# Limits and scaling failure of the P86 correlation functional

**Question.** (a) Find the uniform, small-gradient and large-gradient limits of the P86 correlation functional. (b) Find its behaviour when a density is scaled uniformly to the high-density limit. (c) Show for a two-electron density that this behaviour is wrong. (d) Evaluate the functional along the two-electron series from Li⁺ to large nuclear charge.

## Premises and conventions

Hartree atomic units are used, so energies are in hartree and lengths in bohr. The electrons are nonrelativistic.

**Densities.** The density $n(\mathbf r)$ is spin-unpolarised and differentiable almost everywhere. Integrals run over the region where $n>0$, and both $N=\int n\,d^3r$ and $\int n\,|\ln n|\,d^3r$ are finite. The local Wigner–Seitz radius is $r_s=(3/4\pi n)^{1/3}$.

**The functional.** P86 (Perdew 1986) is a local spin-density (LSD) term plus a gradient term $G$:

$$E_c^{\rm P86}[n]=E_c^{\rm LSD}[n]+G[n],\qquad G[n]=\int \frac{e^{-\Phi}\,C(n)\,|\nabla n|^2}{d\;n^{4/3}}\,d^3r, \tag{1}$$

$$\Phi=a\,\frac{C_\infty}{C(n)}\,\frac{|\nabla n|}{n^{7/6}} . \tag{2}$$

Here $a$ = 1.745 × 0.11 = 0.19195, and $C_\infty$ is the limit of $C(n)$ as $n\to\infty$. The spin factor depends on the relative polarisation $\zeta$:

$$d=2^{1/3}\left[\left(\frac{1+\zeta}{2}\right)^{5/3}+\left(\frac{1-\zeta}{2}\right)^{5/3}\right]^{1/2}.$$

For $\zeta=0$ it is $d=2^{1/3}(2^{-2/3})^{1/2}=1$. The gradient coefficient, written as a function of $r_s$, is

$$C(r_s)=c_0+\frac{p_0+p_1r_s+p_2r_s^2}{1+q_1r_s+q_2r_s^2+q_3r_s^3}. \tag{3}$$

Its defining constants are $c_0$ = 0.001667, $p_0$ = 0.002568, $p_1$ = 0.023266, $p_2$ = 7.389 × 10⁻⁶, $q_1$ = 8.723, $q_2$ = 0.472 and $q_3$ = 0.07389.

The local term is $E_c^{\rm LSD}=\int n\,\varepsilon(r_s)\,d^3r$, with the Perdew–Zunger form for zero polarisation:

$$\varepsilon(r_s)=\begin{cases}A\ln r_s+B+D_1r_s\ln r_s+D_2r_s, & r_s<1,\\[4pt] g_0/(1+b_1\sqrt{r_s}+b_2r_s), & r_s\ge 1.\end{cases} \tag{4}$$

Its defining constants are $A$ = 0.0311, $B$ = −0.048, $D_1$ = 0.0020, $D_2$ = −0.0116, $g_0$ = −0.1423, $b_1$ = 1.0529 and $b_2$ = 0.3334.

**The quantity being approximated.** With $\hat T$ the kinetic energy and $\hat V_{ee}$ the electron repulsion, the correlation energy of a density is

$$E_c[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\hat V_{ee}|\Psi\rangle-\langle\Psi_s|\hat T+\hat V_{ee}|\Psi_s\rangle . \tag{5}$$

The minimum is over antisymmetric wavefunctions of density $n$. The Kohn–Sham state $\Psi_s$ is the one among them that minimises $\langle\hat T\rangle$.

## Part (a): limits of the functional

### Step 1. The coefficient $C$ lies between two positive constants

Infinite density means $r_s\to0$, so (3) gives $C_\infty=c_0+p_0$ = 0.004235.

All constants in (3) are positive, so $C>c_0$. They also satisfy $p_0<p_1/q_1$ and $p_2/q_2<p_1/q_1$. Term by term, the numerator of the fraction is therefore smaller than $p_1/q_1$ times its denominator. For every density,

$$c_0<C<C_m,\qquad C_m=c_0+p_1/q_1, \tag{6}$$

with $C_m$ = 0.004334.

### Step 2. The gradient term per electron is bounded

Define the gradient variable

$$x=\frac{|\nabla n|}{n^{7/6}} .$$

Then $|\nabla n|^2/n^{4/3}=n\,x^2$ and $\Phi=aC_\infty x/C$. The gradient term becomes $G=\int n\,h\,d^3r$, with the energy per electron

$$h=C\,x^2e^{-\Phi}=\frac{C^3}{a^2C_\infty^2}\,\Phi^2e^{-\Phi}. \tag{7}$$

The second form follows on substituting $x=C\Phi/(aC_\infty)$.

The derivative of $\Phi^2e^{-\Phi}$ is $\Phi(2-\Phi)e^{-\Phi}$. The function thus rises from zero to its maximum $4/e^2$ at $\Phi=2$ and then falls to zero. Together with (6) this gives

$$0\le h\le h_m=\frac{4\,C_m^3}{e^2a^2C_\infty^2},\qquad 0\le G\le Nh_m, \tag{8}$$

where $h_m$ = 0.0667 hartree. This bound is independent of the shape and the size of the density.

### Step 3. Uniform and large-gradient limits

For a uniform density $x=0$, so $h=0$ and P86 reduces to LSD.

For $x\to\infty$ at fixed $n$, $\Phi\to\infty$ and (7) gives $h\to0$. The P86 energy per electron, $\varepsilon+h$, therefore returns to the LSD value $\varepsilon(r_s)$ in this limit too.

### Step 4. Small gradients and the cubic term

For $\Phi\ge0$, Taylor's theorem gives $e^{-\Phi}=1-\Phi+\tfrac12\theta\Phi^2$ with $0<\theta\le1$. Insert this in (7) and use $nx^3=|\nabla n|^3/n^{5/2}$ and $nx^4=|\nabla n|^4/n^{11/3}$:

$$n\,h=C\,\frac{|\nabla n|^2}{n^{4/3}}-aC_\infty\frac{|\nabla n|^3}{n^{5/2}}+\frac{\theta}{2}\,\frac{a^2C_\infty^2}{C}\,\frac{|\nabla n|^4}{n^{11/3}} . \tag{9}$$

The first term is a second-order gradient expansion with coefficient $C(n)$. In the second term $C(n)$ has cancelled, leaving the constant $aC_\infty$ = 8.13 × 10⁻⁴.

The factor $|\nabla n|^3=(\nabla n\cdot\nabla n)^{3/2}$ is not analytic in the components of the gradient. Along a line through $\nabla n=0$ with coordinate $g$ it equals $|g|^3$, whose third derivative jumps from $-6$ to $+6$. The term has one sign everywhere, so it does not cancel on integration.

To see its effect on the energy, take the periodic density $n=n_0(1+\eta\cos kz)$ with $k>0$ and small $|\eta|$, and consider the energy per volume $\mathcal E(\eta)$. Choose $n_0$ with $r_s\ne1$, so that $\varepsilon$ is analytic near $n_0$.

Reversing the sign of $\eta$ shifts the density by half a period, so $\mathcal E$ is even in $\eta$. The LSD term and the first term of (9) are analytic in $\eta$ and hence contribute even powers. The last term of (9) is of order $\eta^4$. In the cubic term, $|\nabla n|=n_0k\,|\eta\sin kz|$, and the mean of $|\sin kz|^3$ is $4/(3\pi)$. Therefore

$$\mathcal E(\eta)=\mathcal E_0+\mathcal E_2\eta^2-\frac{4}{3\pi}\,aC_\infty\,n_0^{1/2}k^3\,|\eta|^3+O(\eta^4), \tag{10}$$

where $\mathcal E_0$ and $\mathcal E_2$ do not depend on $\eta$. The P86 energy has no third derivative with respect to the amplitude of a density wave at zero amplitude.

## Part (b): uniform scaling

### Step 5. Scaling of the ingredients

Uniform scaling is defined by

$$n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r),\qquad \lambda\ge1 .$$

With $\mathbf r'=\lambda\mathbf r$ we have $n_\lambda\,d^3r=n(\mathbf r')\,d^3r'$, so $N$ is unchanged. The density gains a factor $\lambda^3$ and its gradient a factor $\lambda^4$. At corresponding points,

$$r_s\to r_s/\lambda,\qquad x\to\lambda^{4-7/2}x=\lambda^{1/2}x .$$

From here on $n$, $r_s$ and $x$ in the scaled expressions refer to the unscaled density at $\mathbf r'$. The exponent (2) becomes

$$\Phi_\lambda=\lambda^{1/2}\,a\,x\,\frac{C_\infty}{C(r_s/\lambda)} . \tag{11}$$

Since $C(r_s/\lambda)\to C_\infty$, the ratio $\Phi_\lambda/\lambda^{1/2}$ tends to $ax$. The exponent thus grows asymptotically as $\lambda^{1/2}$ wherever the gradient is nonzero.

### Step 6. The gradient term vanishes

Equations (7) and (11) give

$$G[n_\lambda]=\int n\,h_\lambda\,d^3r',\qquad h_\lambda=\lambda\,C(r_s/\lambda)\,x^2e^{-\Phi_\lambda}. \tag{12}$$

Where $x=0$, $h_\lambda$ is zero for every $\lambda$. Where $x>0$, (6) gives

$$h_\lambda\le\lambda\,C_m\,x^2\exp\!\left(-\lambda^{1/2}ax\,C_\infty/C_m\right)\to0,$$

because the exponential outweighs the factor $\lambda$. So $h_\lambda\to0$ at every point.

To take the limit under the integral, use (8): the integrand is bounded by $n\,h_m$, which is integrable and independent of $\lambda$. The dominated convergence theorem then gives

$$\lim_{\lambda\to\infty}G[n_\lambda]=0 . \tag{13}$$

### Step 7. The local term diverges

Write $\varepsilon(r_s)=A\ln r_s+B+R(r_s)$, which defines $R$. Replacing $r_s$ by $r_s/\lambda$ gives

$$E_c^{\rm LSD}[n_\lambda]=-AN\ln\lambda+\int n\,(A\ln r_s+B)\,d^3r'+\int n\,R(r_s/\lambda)\,d^3r' .$$

For $r_s<1$, (4) gives $R=D_1r_s\ln r_s+D_2r_s$, which is bounded and tends to zero with $r_s$. For $r_s\ge1$ it gives $|R|\le|g_0|+|B|+A\ln r_s$. Hence there is a constant $M$ such that, for all $\lambda\ge1$,

$$|R(r_s/\lambda)|\le M+A\,|\ln r_s| .$$

The right-hand side times $n$ is integrable, because $N$ and $\int n|\ln n|\,d^3r$ are finite. By dominated convergence the integral containing $R$ tends to zero. Adding (13) gives the scaling law

$$\boxed{E_c^{\rm P86}[n_\lambda]=-AN\ln\lambda+K[n]+o(1)},\qquad K[n]=\int n\,(A\ln r_s+B)\,d^3r, \tag{14}$$

where $o(1)$ denotes terms that vanish as $\lambda\to\infty$. For a spin-unpolarised density that meets the premises, P86 diverges to $-\infty$ as −0.0311 $N\ln\lambda$ hartree, with the same slope and the same constant as LSD.

A finite limit would require the gradient term to supply $+A\ln\lambda$ per electron. The bound (8) rules out any unbounded growth of $G$.

## Part (c): a two-electron density

### Step 8. The model density

A two-electron ion of nuclear charge $Z$ has the Hamiltonian

$$\hat H=\hat H_0+\frac1{r_{12}},\qquad \hat H_0=\sum_{i=1}^2\left(-\tfrac12\nabla_i^2-\frac Z{r_i}\right).$$

As an assumed model for its density, take that of the ground state of $\hat H_0$, the singlet with both electrons in the hydrogenic 1s orbital:

$$n_Z(r)=\frac{2Z^3}{\pi}\,e^{-2Zr}=Z^3n_1(Zr). \tag{15}$$

Raising $Z$ is then uniform scaling of $n_1$ with $\lambda=Z$ and $N=2$. We treat $Z\ge3$ as a continuous parameter.

The $1s^2$ state minimises $\langle\hat H_0\rangle$, and the nuclear attraction is the same for all states of density $n_Z$. It therefore minimises $\langle\hat T\rangle$ among them and is the Kohn–Sham state $\Psi_s$. Let $\bar E=\langle\Psi_s|\hat H|\Psi_s\rangle$, and let $E_0$ be the ground-state energy of $\hat H$.

Since $\Psi_s$ is a trial state in (5), $E_c[n_Z]\le0$. Now add the nuclear attraction to both terms of (5). The second becomes $\bar E$, and the first is at least $E_0$ by the variational principle. Thus

$$E_0-\bar E\le E_c[n_Z]\le0 . \tag{16}$$

### Step 9. Mean and variance of the energy

The probability density $w(u)$ of $u=Zr_{12}$ in $\Psi_s$ is $4\pi u^2$ times the overlap of two normalised 1s densities whose centres are a scaled distance $u$ apart. In prolate spheroidal coordinates $\mu,\nu,\varphi$, the two distances from the centres add up to $u\mu$, and the volume element is $\tfrac18u^3(\mu^2-\nu^2)\,d\mu\,d\nu\,d\varphi$. Integration over $\varphi$ and over $-1\le\nu\le1$ leaves

$$w(u)=u^5\int_1^\infty\left(2\mu^2-\tfrac23\right)e^{-2u\mu}\,d\mu=\frac{u^2}{6}\,(3+6u+4u^2)\,e^{-2u}.$$

Using $\int_0^\infty u^me^{-2u}du=m!/2^{m+1}$ gives $\langle r_{12}^{-1}\rangle=5Z/8$ and $\langle r_{12}^{-2}\rangle=2Z^2/3$.

Because $\hat H_0\Psi_s=-Z^2\Psi_s$, the variance $\sigma^2$ of $\hat H$ in this state equals that of $1/r_{12}$:

$$\bar E=-Z^2+\frac{5Z}{8},\qquad \sigma^2=\left(\frac23-\frac{25}{64}\right)Z^2=\frac{53}{192}Z^2 . \tag{17}$$

### Step 10. The correlation energy stays bounded

The ground state of $\hat H_0$ is nondegenerate, and the next level lies at $E_*=-\tfrac12Z^2-\tfrac18Z^2=-\tfrac58Z^2$. Since $1/r_{12}>0$, the min–max principle places all of the spectrum of $\hat H$, apart from its lowest eigenvalue, at or above $E_*$. Moreover,

$$E_*-\bar E=\frac{Z(3Z-5)}{8}>0\qquad\text{for }Z\ge3,$$

so $E_0\le\bar E<E_*$.

No point of the spectrum lies strictly between $E_0$ and $E_*$, so $(\hat H-E_0)(\hat H-E_*)$ is a nonnegative operator. Its expectation value in $\Psi_s$ gives

$$\sigma^2+(\bar E-E_0)(\bar E-E_*)\ge0,\qquad\text{or}\qquad E_0-\bar E\ge-\frac{\sigma^2}{E_*-\bar E}.$$

This is Temple's inequality. Inserting (17) and using (16),

$$L(Z)\le E_c[n_Z]\le0,\qquad L(Z)=-\frac{53\,Z}{24\,(3Z-5)} . \tag{18}$$

The bound $L$ rises monotonically from $-53/32$ at $Z=3$ to $-53/72$ as $Z\to\infty$. The correlation energy of $n_Z$ therefore stays in a fixed finite interval, whereas (14) diverges. It follows that

$$E_c^{\rm P86}[n_Z]-E_c[n_Z]=-AN\ln Z+O(1).$$

The error of P86 grows without bound, which is its scaling failure.

## Part (d): numerical illustration

### Step 11. Reduction to one-dimensional integrals

Put $t=Zr$. For the density (15), $|\nabla n|=2Zn$, so $x=2Zn^{-1/6}$, and

$$n\,d^3r=8t^2e^{-2t}dt,\qquad r_s=\frac{3^{1/3}}{2Z}\,e^{2t/3},\qquad x=x_0\sqrt Z\,e^{t/3},$$

with $x_0=2(\pi/2)^{1/6}$. The two parts of (1) are

$$E_c^{\rm LSD}=8\int_0^\infty t^2e^{-2t}\,\varepsilon(r_s)\,dt,\qquad G=8\int_0^\infty t^2e^{-2t}\,C\,x^2e^{-aC_\infty x/C}\,dt . \tag{19}$$

The first integral is split at $t=\tfrac32\ln(2Z/3^{1/3})$, where $r_s=1$ and (4) changes branch.

The mean of $t$ per electron is $3/2$, so the mean of $\ln r_s$ is $\ln(3^{1/3}/2Z)+1$. The asymptote (14) becomes

$$E_{\rm as}(Z)=K-AN\ln Z,\qquad K=AN\left(1+\tfrac13\ln3-\ln2\right)+BN, \tag{20}$$

with $K$ = −0.0541 hartree.

The decay of $G$ can also be bounded. The variable $x$ is smallest at the nucleus, so $\Phi\ge\Phi_0=\kappa\sqrt Z$ everywhere, with $\kappa=ax_0C_\infty/C_m$ = 0.404. Once $\Phi_0\ge2$, that is for $Z$ above 24.5, the whole density lies on the falling side of $\Phi^2e^{-\Phi}$. Equation (7) then gives

$$G\le\frac{NC_m^3}{a^2C_\infty^2}\,\kappa^2Z\,e^{-\kappa\sqrt Z}. \tag{21}$$

### Step 12. Values

The table lists (19), their sum, the asymptote (20) and the bound (18), all in hartree. The values belong to the model density (15). In the last two rows $Z$ is a formal scale factor and denotes no element.

| System | $Z$ | $E_c^{\rm LSD}$ | $G$ | $E_c^{\rm P86}$ | $E_{\rm as}$ | $L$ |
|---|---|---|---|---|---|---|
| Li⁺ | 3 | -0.1403 | 0.0920 | -0.0483 | -0.1225 | -1.656 |
| O⁶⁺ | 8 | -0.1916 | 0.118 | -0.0738 | -0.1835 | -0.930 |
| Si¹²⁺ | 14 | -0.2233 | 0.112 | -0.1111 | -0.2183 | -0.836 |
| Cu²⁷⁺ | 29 | -0.2663 | 0.0809 | -0.1854 | -0.2636 | -0.781 |
| Sn⁴⁸⁺ | 50 | -0.2991 | 0.0497 | -0.2494 | -0.2975 | -0.761 |
| Bi⁸¹⁺ | 83 | -0.3300 | 0.0249 | -0.3051 | -0.3290 | -0.751 |
| formal | 1000 | -0.4839 | 2.77 × 10⁻⁶ | -0.4839 | -0.4838 | -0.737 |
| formal | 100000 | -0.7702 | 4.75 × 10⁻⁵⁸ | -0.7702 | -0.7702 | -0.736 |

For Li⁺ the gradient term cancels 66 % of the local term. Among the listed charges $G$ is largest for O⁶⁺ and falls thereafter, and for Bi⁸¹⁺ it cancels 7.6 %. The magnitude of the P86 energy rises from row to row, by a factor of 6.3 between Li⁺ and Bi⁸¹⁺.

Between the two formal rows the slope $\Delta E_c^{\rm P86}/\Delta\ln Z$ is −0.0622 hartree, in agreement with $-AN$ = −0.0622 hartree from (14).

For the six ions the P86 value lies inside the interval (18). The asymptote (20) crosses the limiting bound $-53/72$ at

$$Z_\times=\exp\!\left[\frac{K+53/72}{AN}\right],$$

which is 5.8 × 10⁴. In the last row, beyond this crossing, P86 gives -0.770 hartree, below the lower bound of -0.736 hartree that the correlation energy of the same density must obey.

The P86 energy joins the LSD curve as the gradient term dies away, follows the asymptote (20) downward and crosses the lower bound $L$ near $Z_\times$ = 5.8 × 10⁴. All four curves belong to the two-electron model density (15) and are plotted against $Z$ on a logarithmic axis, where the asymptote is a straight line. By (18), the exact correlation energy lies between $L$ and zero over the whole range.

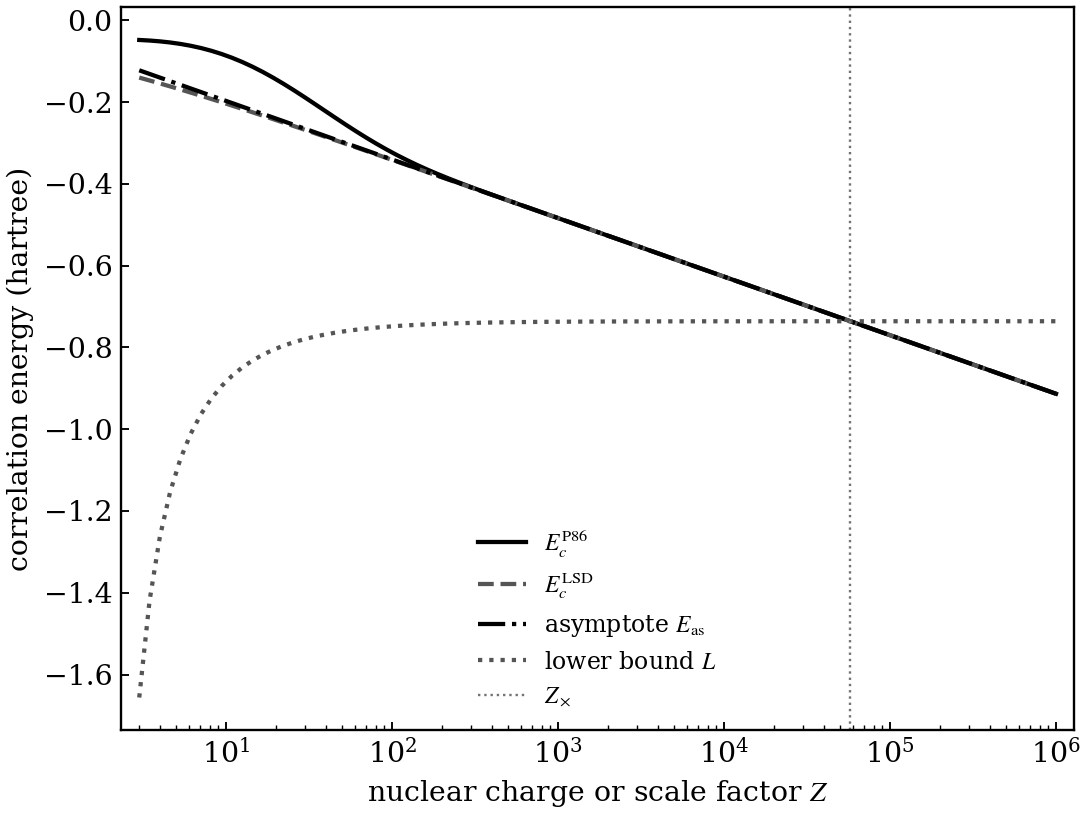

